\section*{Voltage plateau of Li$_x$FePO$_4$ as a lattice-gas gap}

\subsection*{Problem}

I treat Li$_x$FePO$_4$ as a lattice gas: a fixed set of equivalent sites, each empty or holding one lithium, with filling $\theta = x$. The electrode faces lithium metal and is read at equilibrium, with no current. All material parameters below are assumed, so the numerical results belong to this model electrode.

\begin{itemize}
\item Temperature: $T = 300\ \mathrm{K}$, and for the last part $T_2 = 500\ \mathrm{K}$.
\item Enthalpy of inserting lithium from the metal into the empty host: $\Delta H_0 = -320\ \mathrm{kJ\,mol^{-1}}$ (assumed).
\item Entropy of the same step, without the entropy of arranging lithium on the sites: $\Delta S_0 = -10\ \mathrm{J\,mol^{-1}\,K^{-1}}$ (assumed).
\item Attraction parameter: $W = 16\ \mathrm{kJ\,mol^{-1}}$ (assumed), positive when filled sites attract.
\item Overall filling of one sample: $\bar\theta = 0.40$.
\end{itemize}

I take $\Delta H_0$, $\Delta S_0$ and $W$ as independent of temperature and filling. I want:

\begin{enumerate}
\item[(a)] the voltage $V(\theta)$ of a uniform electrode, and the matching pressure isotherm of a hydride;
\item[(b)] the critical temperature and the spinodal fillings at $T$;
\item[(c)] the plateau voltage, its temperature coefficient and the fillings at its two ends;
\item[(d)] the share of sites in the lithium-rich phase at $\bar\theta$;
\item[(e)] the voltage difference between the two spinodal points, and the pressure ratio that corresponds to it in a hydride;
\item[(f)] the slope of the voltage curve at half filling at $T_2$.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) The isotherm.}
I start from the energy. Let each site have $z$ neighbours, and let each pair of filled neighbours lower the energy by $w$. One mole of sites has $N_A z/2$ neighbour pairs. I assume random mixing, so a pair is filled at both ends with probability $\theta^2$. The interaction energy per mole of sites is then $-N_A z w\,\theta^2/2 = -W\theta^2/2$, with $W = N_A z w$.

Random mixing also fixes the entropy of arrangement. Placing $N\theta$ atoms on $N$ sites can be done in $\binom{N}{N\theta}$ ways, and Stirling's formula for large $N$ gives $-R[\theta\ln\theta + (1-\theta)\ln(1-\theta)]$ per mole of sites. I assign no separate entropy of arrangement to the electrons. I also leave out interface energy and elastic strain between phases.

Measured from the empty host and lithium metal, the Gibbs energy per mole of sites is
\begin{equation}
g(\theta) = \theta\,(\Delta H_0 - T\Delta S_0) - \tfrac12 W\theta^2 + RT\left[\theta\ln\theta + (1-\theta)\ln(1-\theta)\right].
\label{eq:g}
\end{equation}
The number of sites is fixed, so the derivative with respect to $\theta$ is the chemical potential of lithium relative to the metal:
\begin{equation}
\mu(\theta) = \Delta H_0 - T\Delta S_0 - W\theta + RT\ln\frac{\theta}{1-\theta}.
\label{eq:mu}
\end{equation}

One electron passes through the outer circuit for each lithium inserted. The reversible electrical work per mole is $FV = -\mu$, hence
\begin{equation}
V(\theta) = \frac{1}{F}\left[-\Delta H_0 + T\Delta S_0 + W\theta - RT\ln\frac{\theta}{1-\theta}\right].
\label{eq:V}
\end{equation}

For a hydride I replace the metal by hydrogen gas. The step is now $\tfrac12\mathrm{H_2} \to \mathrm{H}$ on a site, and $\Delta H_0$ and $\Delta S_0$ refer to ideal gas at the standard pressure $p_0$. Equilibrium with ideal gas at pressure $p$ sets $\mu = \tfrac12 RT\ln(p/p_0)$, which gives Lacher's isotherm:
\begin{equation}
\frac{RT}{2}\ln\frac{p}{p_0} = \Delta H_0 - T\Delta S_0 - W\theta + RT\ln\frac{\theta}{1-\theta}.
\label{eq:lacher}
\end{equation}
So $-FV$ in the cell plays the part of $\tfrac12 RT\ln(p/p_0)$ in the hydride. A high voltage corresponds to a low pressure.

\paragraph{(b) Critical point and spinodal.}
A uniform electrode is stable against small changes of composition where $\mu$ rises with $\theta$. From \eqref{eq:mu},
\begin{equation}
\frac{d\mu}{d\theta} = -W + \frac{RT}{\theta(1-\theta)}.
\label{eq:slope}
\end{equation}
The product $\theta(1-\theta)$ has its maximum, $1/4$, at $\theta = 1/2$. The smallest slope is therefore $4RT - W$, and it reaches zero at
\begin{equation}
\theta_c = \tfrac12, \qquad T_c = \frac{W}{4R}.
\label{eq:tc}
\end{equation}
With my numbers,
\begin{equation}
T_c = \frac{16000\ \mathrm{J\,mol^{-1}}}{4 \times 8.314\ \mathrm{J\,mol^{-1}\,K^{-1}}} = 481\ \mathrm{K}.
\end{equation}
The temperature $T$ lies below this, so there is a range of fillings with negative slope. Its limits, the spinodal points, satisfy $\theta(1-\theta) = RT/W = T/(4T_c)$. Solving the quadratic,
\begin{equation}
\theta_{s\pm} = \frac{1 \pm s}{2}, \qquad s = \sqrt{1 - \frac{T}{T_c}}.
\label{eq:spin}
\end{equation}
Here $s = 0.614$, so $\theta_{s-} = 0.193$ and $\theta_{s+} = 0.807$.

\paragraph{(c) The plateau.}
I measure filling from the middle, $u = \theta - \tfrac12$, and write
\begin{equation}
f(u) = \mu\!\left(\tfrac12+u\right) - \mu\!\left(\tfrac12\right) = -Wu + RT\ln\frac{\tfrac12+u}{\tfrac12-u}.
\label{eq:f}
\end{equation}
This function is odd. Its slope, $-W + RT/(\tfrac14-u^2)$, grows with $u$ for $u>0$. Below $T_c$ the slope is negative at $u=0$, while $f$ tends to $+\infty$ as $u\to\tfrac12$. So $f$ falls from zero, turns, and crosses zero once at some $u^*>0$. By oddness it also vanishes at $-u^*$.

Now I tilt the Gibbs energy by subtracting $\mu(\tfrac12)\,\theta$ from $g$. The derivative of the tilted curve is $f$, so the curve is symmetric about half filling and has two equal lowest points at $\pm u^*$. A straight line of slope $\mu(\tfrac12)$ therefore touches $g$ at both fillings and lies below it elsewhere. That line is the tie segment of the convex hull. Between its ends a mixture of two phases has a lower Gibbs energy than the uniform state, and $\mu$ stays at $\mu(\tfrac12)$. The equal-area rule gives the same level, since the integral of the odd function $f$ from $-u^*$ to $u^*$ is zero.

At $\theta = \tfrac12$ the logarithm in \eqref{eq:V} vanishes, and the plateau voltage is
\begin{equation}
V_{\mathrm{pl}} = -\frac{\Delta H_0 - \tfrac12 W - T\Delta S_0}{F}.
\label{eq:vpl}
\end{equation}
The same step in \eqref{eq:lacher} gives the plateau pressure of the hydride:
\begin{equation}
\frac12\ln\frac{p_{\mathrm{pl}}}{p_0} = \frac{\Delta H_0 - \tfrac12 W}{RT} - \frac{\Delta S_0}{R}.
\label{eq:ppl}
\end{equation}
I can read the term $-\tfrac12 W$ as an average: the insertion enthalpy $\Delta H_0 - W\theta$, averaged over a gap centred on half filling, is $\Delta H_0 - \tfrac12 W$.

Putting in numbers, with all energies in $\mathrm{kJ\,mol^{-1}}$ and $F = 96.485\ \mathrm{kJ\,V^{-1}\,mol^{-1}}$,
\begin{equation}
V_{\mathrm{pl}} = \frac{-(-320) + 8.00 + (-3.00)}{96.485}\ \mathrm{V} = 3.368\ \mathrm{V}.
\end{equation}
Differentiating \eqref{eq:vpl} at constant $\Delta H_0$, $\Delta S_0$ and $W$,
\begin{equation}
\frac{dV_{\mathrm{pl}}}{dT} = \frac{\Delta S_0}{F} = -0.104\ \mathrm{mV\,K^{-1}}.
\end{equation}
The entropy of arrangement drops out because it is equal at the two ends of the gap.

For the ends I set $f(u^*) = 0$ and $m = 2u^*$. The logarithm in \eqref{eq:f} equals $2\,\mathrm{artanh}\,m$, so
\begin{equation}
m = \tanh\!\left(\frac{T_c}{T}\,m\right), \qquad \theta_\alpha = \frac{1-m}{2}, \qquad \theta_\beta = \frac{1+m}{2}.
\label{eq:m}
\end{equation}
With $T_c/T = 1.604$ the positive root is $m = 0.8916$. The plateau runs from $\theta_\alpha = 0.0542$ to $\theta_\beta = 0.946$. The spinodal points lie inside this range.

How does the voltage of a uniform electrode depart from the plateau? The curve shows $V(\theta)$ from \eqref{eq:V} at $T = 300\ \mathrm{K}$, with $\Delta H_0 = -320\ \mathrm{kJ\,mol^{-1}}$, $\Delta S_0 = -10\ \mathrm{J\,mol^{-1}\,K^{-1}}$ and $W = 16\ \mathrm{kJ\,mol^{-1}}$, and the horizontal line marks $V_{\mathrm{pl}}$. The curve meets this line at $\theta_\alpha$, at half filling and at $\theta_\beta$, and it rises with filling only between the two spinodal points, which the vertical lines mark.

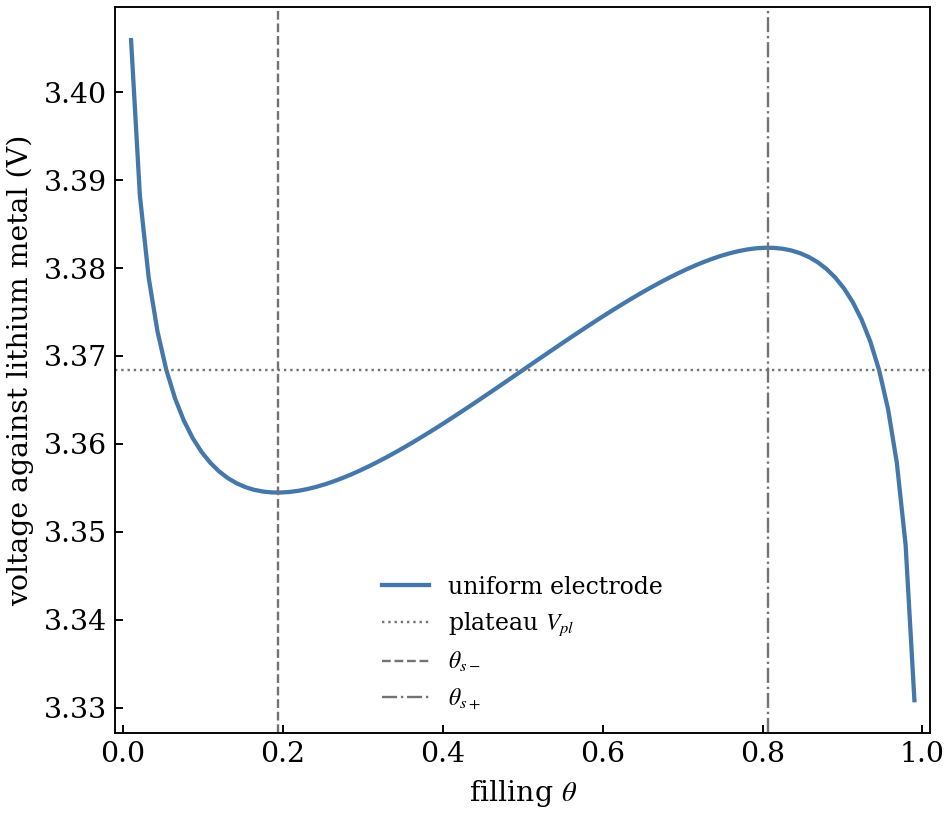

\paragraph{(d) Phase shares.}
The filling $\bar\theta = 0.40$ lies between the two ends, so the sample at equilibrium holds both phases. Let $\phi$ be the share of sites in the rich phase. Counting lithium gives $\bar\theta = \phi\,\theta_\beta + (1-\phi)\,\theta_\alpha$, and
\begin{equation}
\phi = \frac{\bar\theta - \theta_\alpha}{\theta_\beta - \theta_\alpha} = 0.388.
\end{equation}

\paragraph{(e) Spinodal voltages.}
Suppose the electrode stays uniform until it loses local stability. On filling from the poor side, $V$ falls along \eqref{eq:V} to a local minimum at $\theta_{s-}$. On emptying from the rich side, it climbs to a local maximum at $\theta_{s+}$. With $\theta = (1+m')/2$ and $W = 4RT_c$, the distance from the plateau is
\begin{equation}
V - V_{\mathrm{pl}} = \frac{2RT}{F}\left[\frac{T_c}{T}\,m' - \mathrm{artanh}\,m'\right].
\end{equation}
This is odd in $m'$. The two extremes at $m' = \pm s$ are therefore separated by
\begin{equation}
\Delta V = \frac{4RT}{F}\left[\frac{T_c}{T}\,s - \mathrm{artanh}\,s\right].
\label{eq:dv}
\end{equation}
The prefactor is $103\ \mathrm{mV}$ and the bracket is $0.269$, so $\Delta V = 27.8\ \mathrm{mV}$.

For a model hydride with the same $W$ and $T$, I replace $F\,\Delta V$ by $\tfrac12 RT$ times the logarithm of the pressure ratio. The higher pressure now belongs to $\theta_{s-}$:
\begin{equation}
\frac{p(\theta_{s-})}{p(\theta_{s+})} = \exp\!\left(\frac{2F\,\Delta V}{RT}\right) = 8.62.
\end{equation}

\paragraph{(f) Above the critical temperature.}
The temperature $T_2 = 500\ \mathrm{K}$ exceeds $T_c$. By \eqref{eq:slope}, $\mu$ then rises at every filling between 0 and 1, so $V$ falls steadily and there is no plateau. At half filling,
\begin{equation}
\left.\frac{dV}{d\theta}\right|_{1/2} = \frac{W - 4RT_2}{F} = -\frac{4R\,(T_2 - T_c)}{F} = -6.52\ \mathrm{mV}
\end{equation}
per unit of filling.

\subsection*{Results for the model electrode}

\begin{itemize}
\item Critical temperature: $481\ \mathrm{K}$, at half filling.
\item Plateau at $300\ \mathrm{K}$: $3.368\ \mathrm{V}$ against lithium metal, from $x = 0.0542$ to $x = 0.946$.
\item Spinodal at $300\ \mathrm{K}$: $x = 0.193$ and $x = 0.807$, with a voltage difference of $27.8\ \mathrm{mV}$.
\item Rich phase at $x = 0.40$: a share $0.388$ of the sites.
\end{itemize}